An electron with effective mass $0.0619\,m_0$, the same in well and barriers, sits in a square well of width $L$ and depth $V_0 = 180$ meV, a model semiconductor. Its wave number in the well is $k$; $k_0$ is the value of $k$ at energy $V_0$. Where a grey ray meets the blue curve lies the exact lowest level; where it meets the dashed line, the approximate one.

**1. For one of the five widths, the simple formula finds no level below the barrier top. Which one, and does that well really fail to bind?**

Follow each ray to the dashed line and look for the one that passes the dotted line first. That well still binds. The blue curve starts at $V_0$ and falls, while every ray starts at zero and rises, so they must meet below $V_0$, however small $L$ is. The missing level is a failure of the formula.

**2. Which simpler well does the dashed line describe?**

Setting $k/k_0 = \pi/2 - kL/2$ gives

$$k = \frac{\pi}{L + 2/k_0},$$

the ground state between infinitely high walls, each moved outwards by $1/k_0$. The figure supplies this length: the 3.4 nm ray reaches the dotted line, where $k = k_0$, at a phase of about 0.92. Hence $1/k_0 \approx 1.7/0.92 \approx 1.85$ nm.

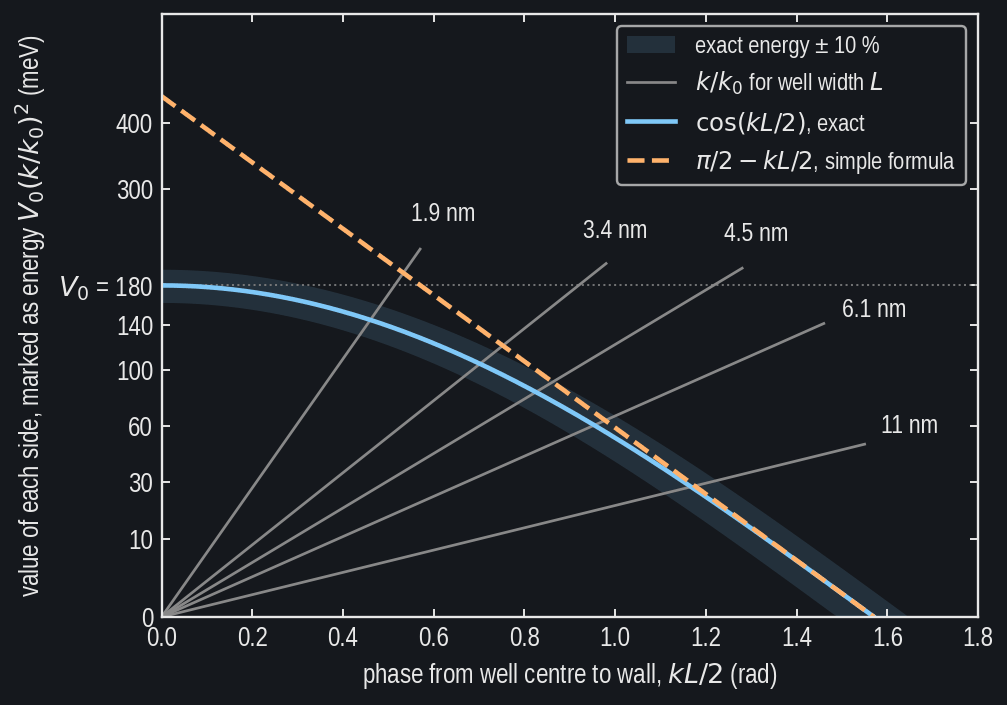

**3. From what width on is the formula's energy within 10 % of the exact one?**

Compare energies along a ray, since a ray keeps $L$ fixed. The limit is the ray through the point where the dashed line enters the shading, at a phase $x \approx 0.84$. Solving the formula for the width,

$$L = \frac{2}{k_0}\,\frac{x}{\pi/2 - x} \approx 3.70\ \text{nm} \times \frac{0.84}{0.73} \approx 4.3\ \text{nm}.$$

For this well, the range is therefore $L \gtrsim 4.3$ nm. The error keeps shrinking in wider wells: their crossings move down to where the cosine is nearly straight.

**4. The barrier is made twice as high. Does the range grow, and can you test the formula without knowing the exact level?**

It grows. In terms of $k/k_0$ and phase, the blue and dashed curves contain no material constants; only the rays do, through the product $k_0L$. The limiting ray therefore keeps its slope, and its width scales as $1/k_0 \propto 1/\sqrt{V_0}$. The limit drops to $4.3/\sqrt{2} \approx 3.0$ nm.

The test uses the height of the same entry point. There $k/k_0 \approx \pi/2 - 0.84 = 0.73$, so the formula's own energy is $0.73^2 \approx 0.53$ of $V_0$. If it returns less than about half the barrier height, its error is below 10 %, for any depth or mass, provided the mass is the same on both sides of the wall.

The calculation behind this needed 0.19 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
